# Uniform epitaxial layer in Bragg geometry: limits and scaling of the closed Takagi–Taupin recursion

## 1. Equation and conventions

- Fields vary as $e^{i(\mathbf k\cdot\mathbf r-\omega t')}$, with $k=2\pi/\lambda$. Absorption means $\mathrm{Im}\,\chi_0>0$.
- Symmetric Bragg reflection: spacing $d$, $\lambda=2d\gamma$, $\gamma=\sin\theta_B$. The reciprocal vector has length $2\pi/d$ and lies along the outward surface normal.
- Premises: two strong waves $D_0,D_h$; second derivatives of their amplitudes dropped; direction cosines held at $\pm\gamma$; no refraction losses at the surface.
- $C=1$ for polarisation perpendicular to the scattering plane, $C=|\cos2\theta_B|$ for polarisation in it.

Let $t$ be the height above the bottom of the layer. The wave equation, projected on the two waves, gives

$$\frac{dD_0}{dt}=-\frac{ik}{2\gamma}\left(\chi_0D_0+C\chi_{\bar h}D_h\right),\qquad
\frac{dD_h}{dt}=\frac{ik}{2\gamma}\left[(\chi_0-\alpha)D_h+C\chi_hD_0\right],$$

$$\alpha=4\gamma(\gamma-\sin\theta)\simeq-2\sin2\theta_B\,(\theta-\theta_B).$$

Define $g=C\sqrt{\chi_h\chi_{\bar h}}$ and

$$X=\frac{C\chi_{\bar h}}{g}\frac{D_h}{D_0},\qquad T=\frac{\pi g t}{\lambda\gamma},\qquad \eta=\frac{\alpha-2\chi_0}{2g}.$$

The quotient rule turns the linear pair into

$$-i\frac{dX}{dT}=X^2-2\eta X+1 .$$

Without absorption $\chi_{\bar h}=\chi_h^*$. Then $g=C|\chi_h|$, both $T$ and $\eta$ are real, and the reflectivity is $\mathcal R=|X|^2$.

## 2. Closed form

Put $Y=X-\eta$ and $s=\sqrt{\eta^2-1}$. Then $Y'=i(Y^2-s^2)$, and $r=(Y-s)/(Y+s)$ obeys $r'=2isr$. Integrating from $X(0)=X_0$ and solving for $X$:

$$X=\eta+s\,\frac{S_1+S_2}{S_1-S_2},\qquad S_{1,2}=(X_0-\eta\pm s)\,e^{\mp isT}.$$

With $c=\cos sT$ and $\sigma=\sin(sT)/s$ the same result reads

$$X=\frac{X_0c+i\sigma(1-\eta X_0)}{c+i\sigma(\eta-X_0)} .$$

Both $c$ and $\sigma$ are even in $s$, so the branch of the root does not matter. At $s=0$ take the limits $c=1$, $\sigma=T$.

For real $\eta$ and $T$, $c$ and $\sigma$ are real and $c^2+s^2\sigma^2=1$. Two consequences:

$$X_0=0:\quad \mathcal R_L=\frac{\sigma^2}{1+\sigma^2}=\frac{\sin^2 sT}{s^2+\sin^2 sT},$$

$$1-|X|^2=\frac{1-|X_0|^2}{|c+i\sigma(\eta-X_0)|^2}.$$

For $|\eta|<1$ write $\kappa=\sqrt{1-\eta^2}$; then $\sigma=\sinh(\kappa T)/\kappa$.

## 3. Dimensional analysis

The lengths are $t$ and $\lambda$; they can enter a dimensionless result through $t/\lambda$. The equation goes further: $t/\lambda,\gamma,\theta,C,\chi_0,\chi_h,\chi_{\bar h}$ and the starting ratio collapse into $T$, $\eta$ and $X_0$.

- **Length scale.** $T=t/\Lambda$ with $\Lambda=\lambda\gamma/(\pi g)=2d\gamma^2/(\pi g)$.
- **Angular scale.** $|d\eta/d\theta|=\sin2\theta_B/g$ for real $g$.
- **Kinematic phase.** $\varphi=\eta T=\pi t(\alpha-2\chi_0)/(2\lambda\gamma)$. The coupling $g$ cancels.
- **Polarisation.** $C$ multiplies $T$ and divides $\eta$; $\varphi$ is unchanged.

Thus $\varphi$ carries geometry and refraction, while $T$ carries scattering strength.

## 4. Thickness $T$ (lossless)

**Small $T$, fixed $\eta$.** Differentiate the Riccati equation once more. With $F_0=X_0^2-2\eta X_0+1$,

$$X=X_0+iTF_0-T^2(X_0-\eta)F_0+O(T^3).$$

For $X_0=0$ this is $X=iT+\eta T^2+\dots$. The two terms have equal size at $|\eta|T=1$. In intensity,

$$\mathcal R_L=T^2-\tfrac13(\eta^2+2)T^4+O(T^6).$$

**Small $T$, fixed $\varphi$.** This limit covers the whole fringe pattern. Use $s^2T^2=\varphi^2-T^2$ and expand in $T^2$:

$$\mathcal R_L=T^2\frac{\sin^2\varphi}{\varphi^2}-T^4\,\frac{\sin\varphi\cos\varphi\,(\varphi-\sin\varphi\cos\varphi)}{\varphi^4}+O(T^6).$$

The first term is the kinematic curve. At $\varphi\to0$ the correction is $-\tfrac23T^4$. For $\varphi>0$ it changes sign with $\sin2\varphi$.

**Large $T$, $|\eta|<1$.** Expand $\sinh^2\kappa T$ in $E=e^{-2\kappa T}$:

$$1-\mathcal R_L=4\kappa^2E\left[1-(4\kappa^2-2)E+O(E^2)\right].$$

**Edge, $|\eta|=1$.** Here $\sigma=T$ and $1-\mathcal R_L=1/(1+T^2)$: the approach to saturation is algebraic. Near the edge,

$$\mathcal R_L=\frac{T^2}{1+T^2}-\frac{s^2T^4}{3(1+T^2)^2}+O(s^4).$$

The expansion parameter is $s^2T^2$. For large $T$ the edge zone therefore has half-width $\big||\eta|-1\big|\simeq1/(2T^2)$.

**Large $T$, $|\eta|>1$.** The curve oscillates and has no limit. Its maxima are $1/\eta^2$, at $sT=(n+\tfrac12)\pi$. Averaged over the phase $sT$ at fixed $\eta$,

$$\langle\mathcal R_L\rangle=1-\frac{s}{|\eta|}=\frac1{2\eta^2}+\frac1{8\eta^4}+\dots$$

**Crossover.** At $\eta=0$, $\mathcal R_L=\tanh^2T$. The forms $T^2$ and $1$ meet at $T=1$, that is at $t=\Lambda$.

## 5. Deviation $\eta$ (lossless, $X_0=0$)

**Small $\eta$.** Differentiate $\mathcal R_L$ with respect to $\kappa^2$ at $\kappa=1$:

$$\mathcal R_L=\tanh^2T-\eta^2\,\frac{\sinh T\,(T\cosh T-\sinh T)}{\cosh^4T}+O(\eta^4).$$

The curvature coefficient tends to $T^4/3$ for small $T$ and to $4Te^{-2T}$ for large $T$. 

**Large $|\eta|$, fixed $T$.** From $s=|\eta|-1/(2|\eta|)+\dots$,

$$\mathcal R_L=\frac{\sin^2\eta T}{\eta^2}-\frac{T\sin2\eta T}{2\eta^3}+O(\eta^{-4}).$$

The leading correction is a phase shift of the fringes.

**Fringe zeros.** $sT=n\pi$ gives $\eta_n=\sqrt{1+(n\pi/T)^2}$ for $n\ge1$. For $T\ll n\pi$,

$$\eta_{n+1}-\eta_n\simeq\frac{\pi}{T}\left[1-\frac{T^2}{2\pi^2n(n+1)}\right].$$

The leading spacing in angle is $\Delta\theta=\lambda/(2t\cos\theta_B)$, free of $g$. A thickness read from this formula is too large by the fraction $T^2/[2\pi^2n(n+1)]$.

The central maximum grows higher and narrower as the layer thickens, and the fringe zeros move in towards the edge $\eta=1$ without crossing it. Plotted is the closed form of $\mathcal R_L$ against $\eta$ for $T=1/2$, 1 and 2, without absorption and with $X_0=0$; the curves are even in $\eta$, so only one side is drawn.

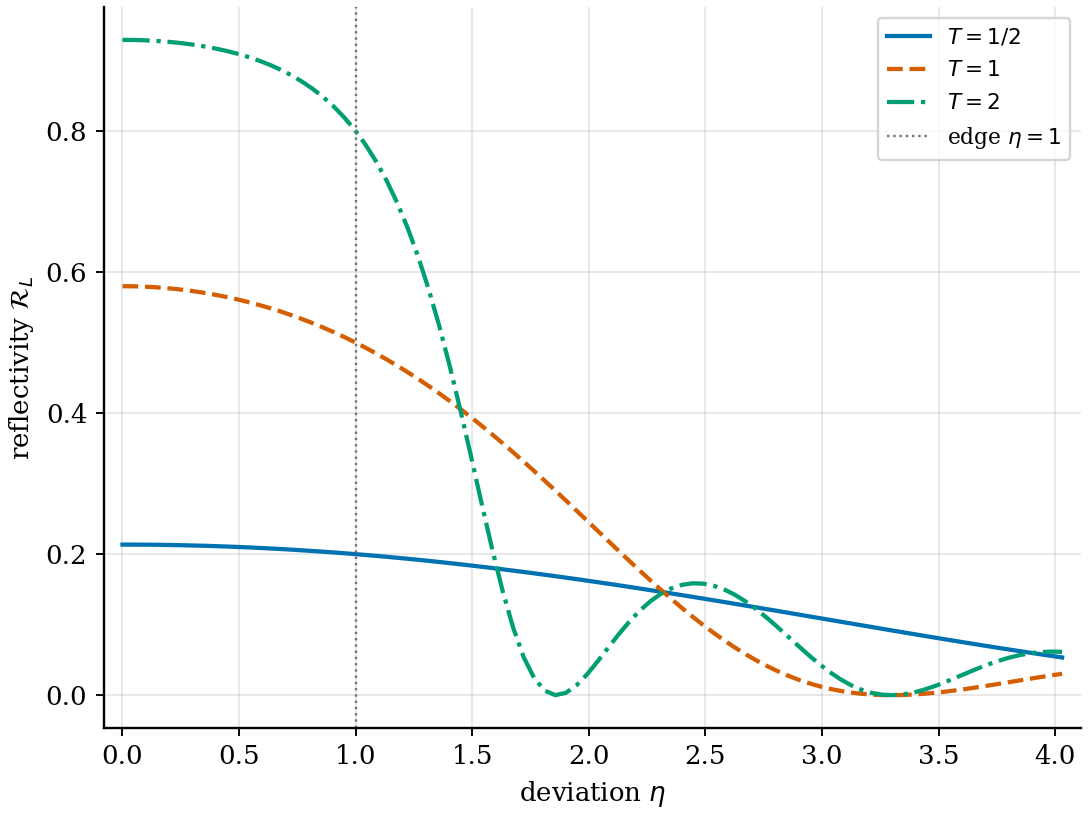

**Width crossover.** For small $T$ the half-height point satisfies $\sin\varphi/\varphi=1/\sqrt2$, so $\varphi=1.39$ and the half-width is $1.39/T$. For a thick crystal in the limit of vanishing absorption, $|X|=|\eta|-\sqrt{\eta^2-1}$ outside the plateau, and half height lies at $|\eta|=3/(2\sqrt2)$. The two half-widths are equal at $T=1.31$.

## 6. Starting ratio $X_0$ (lossless)

**Small $|X_0|$.** Expand the fractional form, with $D=c+i\sigma\eta$:

$$X=\frac{i\sigma}{D}+\frac{X_0}{D^2}+\frac{i\sigma X_0^2}{D^3}+O(X_0^3),\qquad \frac1{|D|^2}=1-\mathcal R_L.$$

The substrate amplitude is reduced by $1-\mathcal R_L$: two passages, each with amplitude factor $\sqrt{1-\mathcal R_L}$.

At $\eta=0$ the layer term and the linear substrate term have equal modulus when $\tanh T=|X_0|/\cosh^2T$, hence

$$T_\times=\tfrac12\,\mathrm{asinh}(2|X_0|)\simeq|X_0|.$$

For real $X_0$ and $\eta=0$ the two terms are in quadrature, and

$$\mathcal R=\frac{\tanh^2T+X_0^2}{1+X_0^2\tanh^2T}=\tanh^2T+X_0^2(1-\tanh^4T)+O(X_0^4).$$

**$|X_0|$ near 1.** The conservation formula of section 2 gives $|X|=1$ if $|X_0|=1$. A lossless layer leaves the height of the substrate's total-reflection plateau unchanged; only the phase of $X$ can change.

For $X_0=|X_0|e^{i\psi}$ with $|X_0|\to1$, and $|\eta|$ large at fixed $T$, expanding the denominator gives

$$1-|X|^2\simeq(1-|X_0|^2)\left[1-\frac{2}{\eta}\sin\varphi\,\sin(\psi-\varphi)\right].$$

## 7. Mismatch between layer and substrate

Let the layer spacing along the normal be $d(1+\epsilon)$, with the same $\chi_0,\chi_h$ as the substrate and the Fourier origin at the interface. To first order in $\epsilon$, $\alpha$ shifts by $-4\gamma^2\epsilon$. Therefore

$$\eta_L=\eta_S-\Delta,\qquad \Delta=\frac{2\gamma^2\epsilon}{g},\qquad \Delta\,T=\frac{\pi\epsilon t}{d}.$$

A thick substrate, in the limit of vanishing absorption, supplies $X_0=\eta_S-\sqrt{\eta_S^2-1}$ for $\eta_S>1$.

**Small $\Delta$.** At $\Delta=0$, $X_0$ is a fixed point and the layer leaves no trace. Linearise about it, with $s_S=\sqrt{\eta_S^2-1}$:

$$X-X_0=\frac{\Delta X_0}{s_S}\left(1-e^{-2is_ST}\right)+O(\Delta^2)\quad\text{at fixed }T,\ \eta_S>1.$$

**Large $\Delta>0$.** At the layer peak $\eta_L=0$, so $\eta_S=\Delta$ and

$$X_0=\Delta-\sqrt{\Delta^2-1}=\frac1{2\Delta}+\frac1{8\Delta^3}+\dots$$

Insert the leading term in $T_\times\simeq X_0$:

$$t_\times\simeq\frac{d}{2\pi\epsilon}.$$

This thickness does not depend on $g$. Above it, the layer amplitude exceeds the substrate tail at the layer peak.

**Separation.** The kinematic layer curve has its first zero at $|\varphi|=\pi$. The substrate position coincides with that zero when $\Delta T=\pi$, that is at $t=d/\epsilon$: the accumulated displacement is then one lattice spacing.

## 8. Absorption

Let absorption enter through $\chi_0$ alone. Then $T$ stays real and $\eta=\eta'-ib$ with $b=\mathrm{Im}\,\chi_0/g$.

**Small $b$, at $\eta'=0$, $X_0=0$.** Expanding the closed form,

$$\mathcal R_L=\tanh^2T\,(1-2b\tanh T)+O(b^2).$$

**Thick layer, at $\eta'=0$.** The solution tends to $X=\eta+s$ with $\mathrm{Im}\,s>0$:

$$\mathcal R_\infty=\left(\sqrt{1+b^2}-b\right)^2=
\begin{cases}1-2b+2b^2+\dots & b\ll1\\[2pt] \dfrac1{4b^2}\left(1-\dfrac1{2b^2}+\dots\right)& b\gg1\end{cases}$$

The leading forms $1$ and $1/(4b^2)$ meet at $b=\tfrac12$.

**Fringes, $|\eta'|>1$.** With $s_0=\sqrt{\eta'^2-1}$, first order in $b$ gives $|\mathrm{Im}\,s|=b|\eta'|/s_0$. The memory of $X_0$ fades as $\exp(-2b|\eta'|T/s_0)$. Far from the edge the exponent reaches 1 at $T=1/(2b)$, or $t=\lambda\gamma/(2\pi\,\mathrm{Im}\,\chi_0)$, again free of $g$.

## 9. Crossovers collected

| Competing regimes | Condition |
|---|---|
| quadratic growth / saturation of the peak | $T=1$ |
| kinematic / plateau width | $T=1.31$ |
| first / second term in $T$ ($X_0=0$) | $\lvert\eta\rvert T=1$ |
| edge zone / plateau or fringe regime | $\lvert s\rvert T=1$ |
| substrate tail / layer peak, large $\Delta$ | $t\simeq d/(2\pi\epsilon)$ |
| substrate at first zero of the layer curve | $t=d/\epsilon$ |
| weak / strong absorption at the thick peak | $b=\tfrac12$ |
| persistent / damped fringes, far from edge | $2bT=1$ |

## 10. Numbers: model of an AlGaAs layer on GaAs

Given: $t=1000$ nm, $\lambda=0.154$ nm, $C=1$.

Assumed for the model: $d=0.14$ nm, $|\chi_h|=10^{-5}$, $\epsilon=10^{-3}$ and, where absorption is included, $\mathrm{Im}\,\chi_0=10^{-6}$. All results below belong to this model.

| Quantity | Value |
|---|---|
| $\gamma=\lambda/(2d)$ | 0.550 |
| $\Lambda$ | 2700 nm |
| $T$ | 0.371 |
| peak, kinematic $T^2$ | 0.138 |
| peak with correction, $T^2-\tfrac23T^4$ | 0.125 |
| peak, closed form $\tanh^2T$ | 0.126 |
| full width at half maximum in $\eta$, closed form | 7.88 |
| same width, kinematic | 7.50 |
| mismatch $\Delta$ | 60.5 |
| $X_0$ at the layer peak | 0.00827 |
| peak change due to the substrate, leading term | 6.72 × 10⁻⁵ |
| $t_\times$ | 22.3 nm |
| $d/\epsilon$ | 140 nm |
| layer–substrate separation $\epsilon\tan\theta_B$ | 659 µrad |
| fringe spacing $\lambda/(2t\cos\theta_B)$ | 92.2 µrad |
| absorption parameter $b$ | 0.100 |
| peak with absorption, $X_0=0$ | 0.117 |
| thickness for $2bT=1$ | 1.35 × 10⁴ nm |

Reading the table:

- $T<1$: the peak lies on the growth side of the crossover. The $T^4$ term brings the kinematic height closer to the closed form.
- $t>d/\epsilon>t_\times$: the layer peak is separated from the substrate position, and its amplitude exceeds the substrate tail. The separation holds 7.14 fringe spacings.
- The first two zeros on one side ($n=1,2$), read kinematically for a lossless layer with $X_0=0$, overestimate the thickness by 0.348 %, or 3.48 nm.
- $2bT<1$: absorption has not reached the damping crossover.
- Polarisation in the scattering plane has $C=0.395$. The lossless peak with $X_0=0$ falls to $\tanh^2(CT)=0.0212$; the leading fringe spacing stays the same.

Doubling $t$ doubles $T$ and halves the leading fringe spacing. Doubling $|\chi_h|$ also doubles $T$, but leaves that spacing, $t_\times$ and $d/\epsilon$ unchanged. For $X_0=0$, peak height therefore measures the product $|\chi_h|t$ in the small-$T$ limit, and fringe spacing measures $t$ separately.